The Hückel–Möbius rule (Dewar, Evans, Zimmerman)

1. On "a cyclic array": the premises

Take N ≥ 3 real orbitals χ_1, …, χ_N, one on each site of a ring, and treat them as orthonormal. The one-electron Hamiltonian H has the same Coulomb integral α on every site. Its off-diagonal elements are zero except between neighbours. Bond j joins site j to site j+1, and bond N joins site N to site 1. The resonance integral of bond j is written b_j β, with β < 0. The first N − 1 bonds have full strength, b_j = ±1. The closing bond may be weaker, −1 ≤ b_N ≤ 1. A bond with b_j < 0 is called a sign inversion.

Orbital energies are written ε = α + xβ, so a larger x means a lower energy. The levels are numbered from the bottom, x_1 ≥ x_2 ≥ … ≥ x_N. The array holds an even number M = 2m of independent electrons, at most two in each orbital, with 1 ≤ m ≤ N − 1. The ground-state energy E and the frontier gap Δ are

E = Mα + Xβ, with X = 2(x_1 + … + x_m),
Δ = ε_(m+1) − ε_m = |β|(x_m − x_(m+1)).   (1)

"Closed shell" means Δ > 0.

2. On "only the parity of the inversions counts"

This phrase makes two claims: that the parity survives a change of basis phases, and that nothing else about the signs does.

For the first, replace each χ_j by t_j χ_j with t_j = ±1. This is an orthogonal change of basis and leaves the levels unchanged. It turns b_j into t_j t_(j+1) b_j, where t_(N+1) stands for t_1. Reversing one orbital reverses both of its bonds, so for a nonzero closing bond the number ν of inversions changes by +2, 0 or −2. In the product

λ = b_1 b_2 … b_N

each t_j appears twice and cancels. Hence λ is invariant, and for a nonzero closing bond so is its sign, (−1)^ν. A node inside a basis orbital, such as that between the lobes of a p orbital, does not enter this count, which is a count of bonds.

For the second claim, choose t_1 = 1 and then t_(j+1) = t_j b_j for j = 1, …, N − 1. Each of the first N − 1 bonds acquires the factor t_j² b_j² = 1. The closing bond acquires t_N t_1 b_N = b_1 b_2 … b_N = λ. Every sign pattern can therefore be brought to the standard form

H = αI + βK(λ),

where I is the unit matrix and K has 1 between successive sites, λ between sites N and 1, and zeros elsewhere. Two patterns with the same λ are one operator written in two bases, so the signs carry no further invariant.

The value λ = +1 is the Hückel ring (even parity), λ = −1 is the Möbius ring (odd parity), and λ = 0 is the open chain. As λ runs from −1 to +1, the terminal resonance integral λβ runs from −β to +β.

3. On the origin of the two level formulas

For an orbital Σ c_j χ_j, the rows of the eigenvalue equation of K read

c_(j−1) + c_(j+1) = x c_j, j = 1, …, N,   (2)

provided that the two auxiliary numbers c_0 and c_(N+1) are defined by

c_0 = λ c_N, c_(N+1) = λ c_1.   (3)

The recurrence (2) is the same for every λ. The closing bond enters through the boundary conditions (3).

Try c_j = exp(ijθ)/√N, with i the imaginary unit. Equation (2) gives x = 2 cos θ. For λ = ±1 we have 1/λ = λ, and both conditions (3) reduce to exp(iNθ) = λ. The coefficients are thus periodic in the Hückel ring and antiperiodic in the Möbius ring, and the levels are

ε = α + 2β cos(2kπ/N) for λ = +1,   (4)
ε = α + 2β cos((2k+1)π/N) for λ = −1,   (5)

with k = 0, …, N − 1. In either ring, the scalar product of the vectors labelled k and k′ is (1/N) Σ_j exp(2πij(k′ − k)/N). This geometric sum vanishes for k ≠ k′. We have N orthonormal eigenvectors, so neither list misses a level.

4. On "4n + 2" and "4n"

Shift the angles by multiples of 2π into −π < θ ≤ π. Since β < 0, the energy rises strictly with |θ|. The angles θ and −θ form a degenerate pair, while θ = 0 and θ = π give single levels. The level θ = π, where it occurs, is the highest one and stays empty because m ≤ N − 1.

In the Hückel ring |θ| takes the values 0, 2π/N, 4π/N, …. The shells hold 2, 4, 4, … electrons and close at M = 4n + 2, with n = 0, 1, …. In the Möbius ring |θ| takes the values π/N, 3π/N, …. The shells hold 4, 4, … electrons and close at M = 4n, with n = 1, 2, …. The count concerns electrons, not sites, so it includes ions and rings of odd N.

Both cases are summarised by the favoured sign

σ = (−1)^(m+1).

The ring with λ = σ has a closed shell. The ring with λ = −σ has two electrons in a degenerate pair of orbitals, and Δ = 0. In the closed-shell ring the highest occupied level has |θ| = (m−1)π/N and the lowest empty level has |θ| = (m+1)π/N. The difference of the two cosines gives

Δ(σ) = 4|β| sin(mπ/N) sin(π/N).   (6)

5. On the step from "closed shell" to "lower energy"

A statement about the gap is not yet a statement about E, so the occupied levels have to be summed. For either parity, the occupied angles of the closed-shell ring are θ = (2k − m + 1)π/N with k = 0, …, m − 1. They are spaced by 2π/N and lie symmetrically about zero. The identity

2 cos θ sin(π/N) = sin(θ + π/N) − sin(θ − π/N)

makes the sum telescope, and the two surviving end terms add to 2 sin(mπ/N). With two electrons in each orbital,

X(σ) = 4 sin(mπ/N)/sin(π/N).   (7)

For the ring of opposite parity, a set of m lowest orbitals is obtained by adding π/N to each of these angles. The set contains one member of the half-filled pair. Any other distribution of the last two electrons within the pair gives the same E, because the electrons are independent. Now expand

cos(θ + π/N) = cos θ cos(π/N) − sin θ sin(π/N).

The sines cancel over the symmetric set of angles, which leaves

X(−σ) = X(σ) cos(π/N).   (8)

Subtract, and use (1 − cos y)/sin y = tan(y/2):

E(−σ) − E(σ) = 4|β| sin(mπ/N) tan(π/(2N)).   (9)

Every factor on the right is positive for N ≥ 3 and 1 ≤ m ≤ N − 1. This is the Hückel–Möbius rule in terms of energy: with 4n + 2 electrons the ring of even parity lies lower, and with 4n electrons the ring of odd parity lies lower.

6. On "look at the ends of the highest occupied orbital"

The perturbational argument starts from the open chain. At λ = 0 the conditions (3) become c_0 = c_(N+1) = 0. With φ = π/(N+1), the normalised solutions of (2) are

c_(j,r) = √(2/(N+1)) sin(jrφ), x_r = 2 cos(rφ), r = 1, …, N.   (10)

Since Nrφ = rπ − rφ, the end coefficients obey c_(N,r) = (−1)^(r+1) c_(1,r). Their relative sign alternates from one level to the next.

The levels (10) are nondegenerate, so first-order perturbation theory applies. The closing bond occupies two symmetric positions in K and shifts x_r by 2λ c_(1,r) c_(N,r). Summing over the electrons gives the initial slope

dE/dλ = 2βp at λ = 0,   (11)

where p is the bond order between the ends of the open chain:

p = 2 Σ_r c_(1,r) c_(N,r) = (4/(N+1)) Σ_r (−1)^(r+1) sin²(rφ), r = 1, …, m.

All occupied orbitals contribute, with alternating signs. To see why the highest one predicts the sign of the total, put u_r = sin(rφ) sin((r+1)φ), so that u_0 = 0. The addition theorem gives

u_r + u_(r−1) = 2 cos φ sin²(rφ).

In the alternating sum every u_r cancels except the last, and

p = 2σ sin(mφ) sin((m+1)φ)/((N+1) cos φ).   (12)

The sines are positive because (m+1)φ < π, and the cosine is positive because φ < π/2. Thus p has the sign σ, which is also the sign of c_(1,m) c_(N,m). The highest occupied orbital gives the sign of the whole sum, and (12) gives its size. Since β < 0, a weak closing bond lowers the energy if λ has the sign σ and raises it if λ has the sign −σ.

7. On carrying a first-order result to a finite bond

Keep the m occupied orbitals of the open chain as trial orbitals at finite λ. Because H is linear in λ, their total energy is E(0) + 2λβp. The variational principle for the sum of the m lowest eigenvalues then gives

E(λ) ≤ E(0) + 2λβp.   (13)

When λ has the sign σ, the last term is negative. Closure with the favoured sign therefore stabilises the chain at every bond strength, by at least the first-order amount.

When λ has the opposite sign, the bound lies above E(0) and does not decide whether the finished ring is above or below the chain. That takes the chain energy itself. Summing the levels (10) by the telescoping of comment 5, with φ/2 in place of π/N, gives

X(0) = 2[sin((2m+1)φ/2)/sin(φ/2) − 1].   (14)

For N = M = 8, equation (8) gives a larger X than (14), so this open-shell ring lies below its open chain. The inequality that holds for all admitted N and m is the comparison (9) between the two parities.

8. On what happens between the chain and the rings

To follow the frontier orbitals along the closure we need to know whether levels change places. The reflection c_j → c_(N+1−j) commutes with K(λ) for every λ. The eigenvectors can therefore be taken real, normalised, and either symmetric (class S) or antisymmetric (class A). By (10), the levels of the open chain run S, A, S, A, … from the bottom.

First, no such eigenvector has c_1 = 0. If it had, symmetry would give c_N = 0, condition (3) would give c_0 = 0, and the recurrence (2) would make every coefficient vanish. It follows that two levels of the same class cannot coincide, since their eigenvectors could then be combined into one with c_1 = 0.

Second, an S level and an A level cannot coincide for |λ| < 1. For a normalised eigenvector,

x = 2(c_1 c_2 + … + c_(N−1) c_N) + 2λ c_1 c_N.

Bounding each product by 2|c_j c_k| ≤ c_j² + c_k² gives |x| ≤ 2 − 2(1 − |λ|)c_1² < 2. We may thus write x = 2 cos θ with 0 < θ < π. The symmetric solution of (2) is then proportional to cos((j − (N+1)/2)θ), and the antisymmetric one to sin((j − (N+1)/2)θ). The conditions (3) become

S: cos((N+1)θ/2) = λ cos((N−1)θ/2),
A: sin((N+1)θ/2) = −λ sin((N−1)θ/2).   (15)

If one θ satisfied both, squaring and adding would give 1 = λ². The order S, A, S, A, … therefore persists throughout −1 < λ < 1.

Third, the Hellmann–Feynman theorem, applied to these nondegenerate levels, gives

dx_r/dλ = 2 c_(1,r) c_(N,r) = 2(−1)^(r+1) c_(1,r)²,

with the coefficients now taken at the current λ. As λ grows, every S level falls in energy and every A level rises. Inserting this in (1),

dΔ/dλ = 2σ|β| (c_(1,m)² + c_(1,m+1)²).   (16)

The gap increases strictly from zero at λ = −σ to the value (6) at λ = σ. At λ = −σ the two frontier levels meet with opposite, nonzero slopes. They belong to different classes, so H does not couple them, and they cross if λ is continued beyond that point.

9. On "conrotatory" and "disrotatory"

A geometrical premise connects λ with a motion. Let the chain be a planar π system bent symmetrically so that its ends approach, with the positive lobe of every p orbital above the plane. Let the end orbitals turn towards each other while the other resonance integrals keep the value β. Assume that the closing integral has the sign of β when lobes of like sign face each other, and the opposite sign when unlike lobes do.

In disrotatory motion the ends turn in opposite senses. Two upper lobes, or two lower lobes, come to face each other, and λ > 0. In conrotatory motion the ends turn in the same sense. An upper lobe faces a lower lobe, and λ < 0. The first motion keeps a mirror plane, which sends χ_j to χ_(N+1−j). The second keeps a twofold axis, which sends χ_j to −χ_(N+1−j). In both motions the symmetry classes are therefore the S and A of comment 8, with the characters interchanged for the axis.

The Woodward–Hoffmann criterion calls a ground-state reaction allowed when reactant and product have the same number of doubly occupied orbitals in each symmetry class. Define the product as having a localised bond between sites 1 and N, with its bonding orbital filled and its antibonding orbital empty. The other N − 2 sites form a chain whose lowest m − 1 orbitals are filled.

The reactant occupies the first m members of the sequence S, A, S, …. The inner chain of the product occupies the first m − 1 members of the same sequence. The counts agree if and only if the new bonding orbital has the class of member m, which is S for odd m and A for even m. That orbital is (χ_1 + χ_N)/√2, of class S, for λ > 0. It is (χ_1 − χ_N)/√2, of class A, for λ < 0. The criterion is therefore met if and only if λ has the sign σ: disrotatory closure for 4n + 2 electrons and conrotatory closure for 4n.

10. On "equivalent to the Woodward–Hoffmann rule" in its general form

Divide a ring with |λ| = 1 into components, each a run of successive sites. Let component μ contribute an even number 2m_μ of electrons, and phase its orbitals so that it contains no inversion. It meets its neighbours through two end lobes. Call it suprafacial (a_μ = 0) if these lobes have like signs and antarafacial (a_μ = 1) if they have unlike signs.

By the sign premise of comment 9, each junction contributes to λ the product of the signs of the two lobes that meet there. Regrouping these lobes by component gives λ = (−1)^a, where a = Σ a_μ. The closed-shell condition λ = (−1)^(m+1) then says that

m + a = Σ (m_μ + a_μ) is odd.

A term of this sum is odd in two cases: a suprafacial component with 4q + 2 electrons, or an antarafacial component with 4q electrons, q being a whole number. The sum is odd if and only if the number of such components is odd. This is the general Woodward–Hoffmann rule for ground-state reactions, so the two rules are the same condition on a parity.

The results hold under the premises used: a single ring of real orthonormal orbitals, equal Coulomb integrals, nearest-neighbour integrals of equal magnitude apart from the closing one, and an even number of independent electrons. Comments 9 and 10 also use the stated relation between facing lobes and signs.

11. A numerical illustration: closing a six-site chain

Take a model chain with N = 6 and an assumed resonance integral β = −2.5 eV, and fill it first with six electrons and then with four. The integral α cancels from all energy differences at fixed M.

For class S, put c_6 = c_1, c_5 = c_2 and c_4 = c_3. Equations (2) and (3) reduce to

x c_1 = λ c_1 + c_2, x c_2 = c_1 + c_3, x c_3 = c_2 + c_3,

and the vanishing of their determinant gives

x³ − (1 + λ)x² + (λ − 2)x + 1 + λ = 0.

For even N, multiplying each c_j by (−1)^j reverses x and exchanges S with A. The A levels are therefore the negatives of the three roots, and x_4 = −x_3, x_5 = −x_2, x_6 = −x_1. The three lowest levels are:

λ | x_1 (S) | x_2 (A) | x_3 (S)
−1 | 1.732 | 1.732 | 0
−1/2 | 1.759 | 1.455 | 0.195
0 | 1.802 | 1.247 | 0.445
+1/2 | 1.873 | 1.101 | 0.727
+1 | 2.000 | 1.000 | 1.000

The first row reproduces the Möbius levels (5), and the last row the Hückel levels (4). Equation (1) gives the following energy changes and gaps, in eV:

λ | E − E(0), M = 6 | Δ, M = 6 | E − E(0), M = 4 | Δ, M = 4
−1 | 0.15 | 0 | -2.08 | 4.33
−1/2 | 0.42 | 0.98 | -0.83 | 3.15
0 | 0 | 2.23 | 0 | 2.00
+1/2 | -1.04 | 3.64 | 0.37 | 0.93
+1 | -2.53 | 5.00 | 0.24 | 0

With six electrons, σ = +1. Equation (12) gives p = 0.301. The highest occupied orbital alone contributes 0.543, which has the same sign and is larger. The initial slope (11) is -1.51 eV, and the full change at λ = +1, -2.53 eV, lies below it, as (13) requires. Towards λ = −1 the gap closes steadily, but the energy passes through a maximum, since it is higher at λ = −1/2 than at either 0 or −1. By (9), the Hückel ring lies 2.68 eV below the Möbius ring, and by (6) its gap is 5.00 eV.

With four electrons in the same levels, σ = −1. The bond order is p = −0.242 and the initial slope is 1.21 eV, so the energy falls towards negative λ. The gap now closes at λ = +1. The Möbius ring lies 2.32 eV below the Hückel ring and has a gap of 4.33 eV. Removing two electrons from the model chain thus changes the favoured terminal integral from +β to −β, and the allowed closure from disrotatory to conrotatory.

The energy change E − E(0) is plotted against λ for both electron counts, with N = 6 and β = −2.5 eV, together with the first-order lines 2λβp. Each curve touches its line at λ = 0 and lies below it elsewhere, in agreement with (13). The energy is lowest at the Hückel ring for six electrons and at the Möbius ring for four, and in each case it passes through a maximum on the side where λ has the sign −σ.

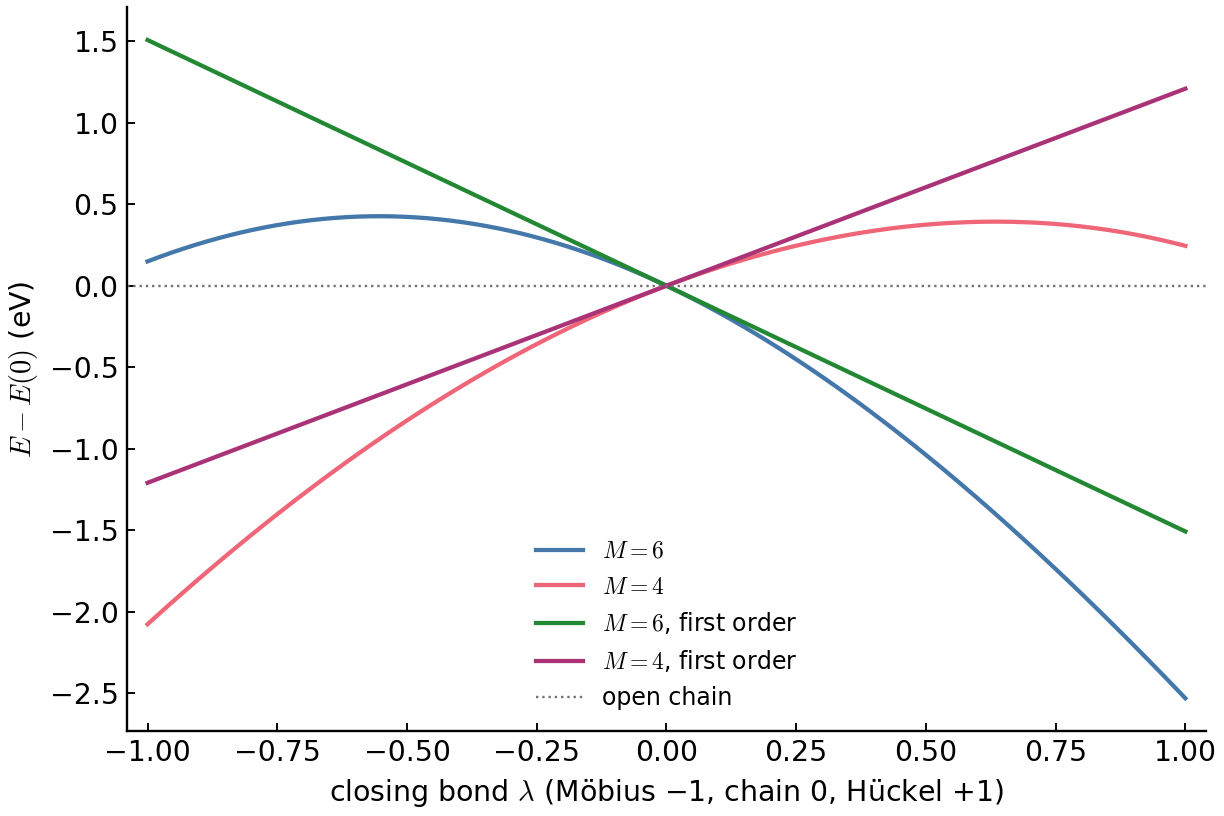

